**Growth-rate maximum versus germanium content in silicon-germanium CVD**

Germanium changes the growth rate of a silicon-germanium film from silane and germane in two opposing ways. It speeds the desorption of hydrogen, which frees surface sites, and it lowers the probability that an arriving hydride sticks to a free site. When both trends are exponential in composition, their competition gives a growth-rate maximum with a closed form.

**Model and conventions**

Let x be the germanium atomic fraction of the film, N the number of surface sites per area, and θ the fraction of sites occupied by hydrogen, averaged over the surface of the polycrystalline film. The flux F is the total number of silane and germane molecules striking unit area per unit time. It is held fixed while the gas mixture is changed to vary x. The premises are as follows.

1. A hydride molecule needs two empty sites to chemisorb. Hydrogen is distributed at random, so a pair of sites is empty with probability (1 − θ)².

2. On an empty surface the sticking probability, averaged over the two hydrides with their flux fractions as weights, is s(x) = s₀ exp(−cx), with c > 0.

3. Each chemisorbed molecule gives one film atom and four surface hydrogen atoms. Its fragments decompose fast enough that their own coverage is set to zero.

4. Hydrogen atoms leave the surface at the rate k_d N θ per area, as H₂. The rate constant k_d counts atoms, so the flux of H₂ molecules is k_d N θ/2. Its trend is k_d(x) = k₀ exp(bx), with b > 0.

5. Growth is steady. Hydrides in the gas phase neither react nor become depleted, and film atoms do not leave the surface.

The growth rate G, in film atoms per area and time, is the chemisorption rate:

G = F s (1 − θ)².  (1)

The hydrogen balance is 4F s (1 − θ)² = k_d N θ. Together with (1) it gives a second expression for the same rate:

G = k_d N θ/4.  (2)

Define a = 4F s/(k_d N), the ratio of hydrogen supply on an empty surface to hydrogen loss from a full one. Its value at x = 0 is a₀ = 4F s₀/(k₀ N). The balance and the trend of a become

a (1 − θ)² = θ,  a = a₀ exp[−(b + c)x].  (3)

The function θ/(1 − θ)² rises steadily from 0 to infinity as θ goes from 0 to 1. Each a > 0 therefore fixes one coverage between 0 and 1, and this coverage falls as x rises.

The result to be derived is

θ* = c/(2b + c),  (4)

x* = ln[4b² a₀/(c(2b + c))]/(b + c),  (5)

where the star marks the maximum of G.

**First derivation: solve for the coverage and differentiate**

Written as a quadratic, the balance (3) is

aθ² − (2a + 1)θ + a = 0.

The product of its roots is 1, so the smaller root is the coverage:

θ = [2a + 1 − √(1 + 4a)]/(2a).

Set u = √(1 + 4a), so that u > 1 and a = (u² − 1)/4. Then 2a + 1 = (u² + 1)/2, and the numerator becomes (u − 1)²/2, while the denominator is (u² − 1)/2. Hence

θ = (u − 1)/(u + 1).  (6)

By (2), the rate is proportional to exp(bx) θ. Its logarithm is

ln G = constant + bx + ln(u − 1) − ln(u + 1).

The derivative of the last two terms with respect to u is 2/(u² − 1). To find du/dx, differentiate u² = 1 + 4a and use da/dx = −(b + c)a:

2u du/dx = −4(b + c)a = −(b + c)(u² − 1),

du/dx = −(b + c)(u² − 1)/(2u).

The factors u² − 1 cancel in the product, which leaves

d ln G/dx = b − (b + c)/u.  (7)

This slope tends to b for large u, where hydrogen covers the surface, and to −c as u approaches 1, where the surface is bare. It vanishes at

u* = (b + c)/b = 1 + c/b.  (8)

Insertion in (6) gives θ* = (c/b)/(2 + c/b) = c/(2b + c), which is (4). The corresponding supply ratio is

a* = (u*² − 1)/4 = c(2b + c)/(4b²).  (9)

Setting a₀ exp[−(b + c)x*] = a* and taking the logarithm gives (5).

The second derivative identifies the stationary point. From (7) and du/dx,

d² ln G/dx² = [(b + c)/u²] du/dx = −(b + c)²(u² − 1)/(2u³).  (10)

This is negative at every x. Thus ln G is strictly concave, and its stationary point is its single maximum.

**Second derivation: eliminate the composition and use an inequality**

This route neither solves the quadratic nor takes a derivative. Let g = G/(F s₀). Equations (1) and (2), with k₀N/4 = F s₀/a₀, give two forms of the same number:

g = exp(−cx)(1 − θ)²,

g = exp(bx) θ/a₀.

Raise the first to the power b and the second to the power c, then multiply. The factors exp(−bcx) and exp(bcx) cancel:

g^(b+c) = a₀^(−c) θ^c (1 − θ)^(2b).  (11)

Composition has disappeared, and the largest growth rate belongs to the largest value of θ^c (1 − θ)^(2b).

The weighted inequality of arithmetic and geometric means states that, for positive p and q and positive weights w and v with w + v = 1,

p^w q^v ≤ wp + vq,

with equality when p = q and for no other pair. Choose

w = c/(2b + c),  v = 2b/(2b + c),  p = θ/w,  q = (1 − θ)/v.

The right-hand side is then θ + (1 − θ) = 1. Therefore θ^w (1 − θ)^v ≤ w^w v^v. Raising both sides to the power 2b + c gives

θ^c (1 − θ)^(2b) ≤ w^c v^(2b).  (12)

Equality requires θ/w = (1 − θ)/v. Since w + v = 1, this means θ = w, which is (4).

The composition follows from the equality of the two forms of g:

exp[(b + c)x*] = a₀(1 − θ*)²/θ*.

With 1 − θ* = 2b/(2b + c), the right-hand side is

a₀ · [4b²/(2b + c)²] · [(2b + c)/c] = 4b² a₀/[c(2b + c)].

Its logarithm, divided by b + c, is (5). Because (12) bounds every coverage between 0 and 1, the maximum is global. Equations (11) and (12) also give its height:

G* = F s₀ a₀^(−c/(b+c)) [θ*^c (1 − θ*)^(2b)]^(1/(b+c)).  (13)

**When the maximum lies inside the alloy range**

Equation (5) gives a point on the whole real axis, whereas a film has 0 ≤ x ≤ 1. Since a falls with x, the maximum lies strictly inside this range when

a₀ exp[−(b + c)] < c(2b + c)/(4b²) < a₀.  (14)

If a₀ ≤ a*, concavity places the largest rate at pure silicon, x = 0. If a₀ exp[−(b + c)] ≥ a*, it lies at pure germanium, x = 1.

**A model deposition at 500 °C**

Let the hydrogen desorption energy fall linearly from E₀ at x = 0 to E₀ − Δ at x = 1, with a constant prefactor ν. Then

k_d = ν exp[−(E₀ − Δx)/(k_B T)],

so k₀ = ν exp[−E₀/(k_B T)] and b = Δ/(k_B T), where k_B is the Boltzmann constant and T the absolute surface temperature.

The assumed desorption parameters are ν = 10¹⁵ s⁻¹, E₀ = 2.5 eV and Δ = 0.4 eV. The assumed surface and supply parameters are N = 7 × 10¹⁴ cm⁻², s₀ = 10⁻⁵, c = 3 and F = 10¹⁹ cm⁻² s⁻¹. The numerical results below belong to this model.

At 500 °C, these inputs give k₀ = 0.0506 s⁻¹, b = 6.00 and a₀ = 11.3. Equation (9) gives a* = 0.312, and the lower bound in (14) is 0.00139. Condition (14) is met. The maximum is at

θ* = 0.200,  x* = 0.399.

The table follows from (3), (6) and (2).

| x | θ | G (10¹² atoms cm⁻² s⁻¹) |
|---|---|---|
| 0 | 0.744 | 6.58 |
| 0.2 | 0.488 | 14.4 |
| 0.399 (maximum) | 0.200 | 19.4 |
| 0.6 | 0.0463 | 15.0 |
| 1 | 0.00139 | 4.96 |

The maximum rate is 2.94 times the rate at x = 0. For an assumed atomic density of 5 × 10²² cm⁻³ in the film, deposition at the maximum for 3600 s gives a thickness of 13.9 nm.

**Gas composition at the maximum**

The variable x describes the film, while the reactor sets the gas. Let y be the germane fraction of the hydride flux, and let r be the ratio of the germane sticking probability to that of silane on the same empty surface. Both molecules need two empty sites, so the factor (1 − θ)² cancels in the ratio of their incorporation rates:

x/(1 − x) = r y/(1 − y),  y = x/[x + r(1 − x)].  (15)

With an assumed r = 3 at x*, the required germane flux fraction is y* = 0.181.

For a Maxwellian gas at the surface temperature, the Hertz–Knudsen relation connects each flux to its partial pressure by p_i = F_i √(2πm_i k_B T), where m_i is the molecular mass. The summed hydride pressure is therefore

p = F √(2πk_B T) [(1 − y)√m_silane + y√m_germane].

With masses of 32.1 amu for silane and 76.7 amu for germane, it is 5.98 Pa at y = 0 and 6.57 Pa at y*. Fixed flux thus requires the hydride pressure to rise as germane replaces silane.

**Consequences for flux and uniformity**

The coverage θ* depends on the ratio c/b and not on the flux. The composition x* does depend on it: a₀ is proportional to F, so (5) gives dx*/d ln F = 1/(b + c). Equation (13) makes G* proportional to F^(b/(b+c)), provided the composition is moved to the new maximum. In the model deposition, doubling F shifts x* upward by 0.0770 and multiplies G* by 1.59.

Growth rate G is plotted against film composition x for half, one and two times the model flux of 10¹⁹ cm⁻² s⁻¹, with the temperature held at 500 °C and the other model parameters unchanged. Each doubling of the flux raises the maximum and moves it toward higher germanium content. The curves lie close together near x = 0, where hydrogen covers most of the surface.

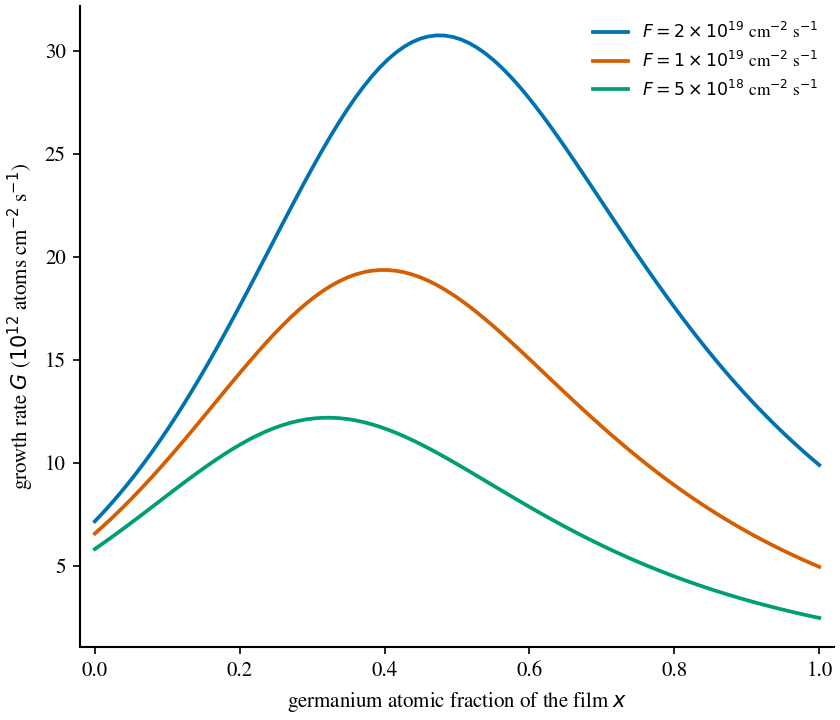

The maximum also removes the first-order effect of a composition error on growth rate. Inserting (8) in (10) gives the curvature

κ = −d² ln G/dx² at x* = bc(2b + c)/[2(b + c)].  (16)

At fixed total flux, a composition offset δ therefore lowers the rate by the fraction κδ²/2, to second order in δ. For the model, κ = 15.0. An offset of δ = 0.05 gives a second-order loss of 1.88 percent. The full rate formula gives 1.89 percent at x* − δ and 1.80 percent at x* + δ.

**What each route assumes**

Both derivations use premises 1 to 5: random two-site adsorption, four hydrogen atoms per film atom, first-order hydrogen loss, steady growth and fixed total hydride flux. Both also use b > 0 and c > 0. They differ in how they use the balance and the composition trends.

The first route uses the quadratic form of the balance and the differentiability of the rate. Its stationary condition needs the trends at one composition. If b and −c are replaced by the local slopes d ln k_d/dx and d ln s/dx, equation (7) still holds point by point, and u = 1 + c/b marks a stationary point where both local values b and c are positive. The integrated formula (5) and the concavity proof use constant b and c.

The second route uses constant b and c from the start, because the exponentials in (11) must cancel at every composition compared. It needs no derivative and no solution of the balance. For this reason it extends directly to adsorption on m empty sites, with m > 0. Replacing (1 − θ)² by (1 − θ)^m changes the weights in the inequality to c/(mb + c) and mb/(mb + c), so that

θ* = c/(mb + c),  x* = ln[a₀(1 − θ*)^m/θ*]/(b + c).

For m = 2, these expressions reduce to (4) and (5).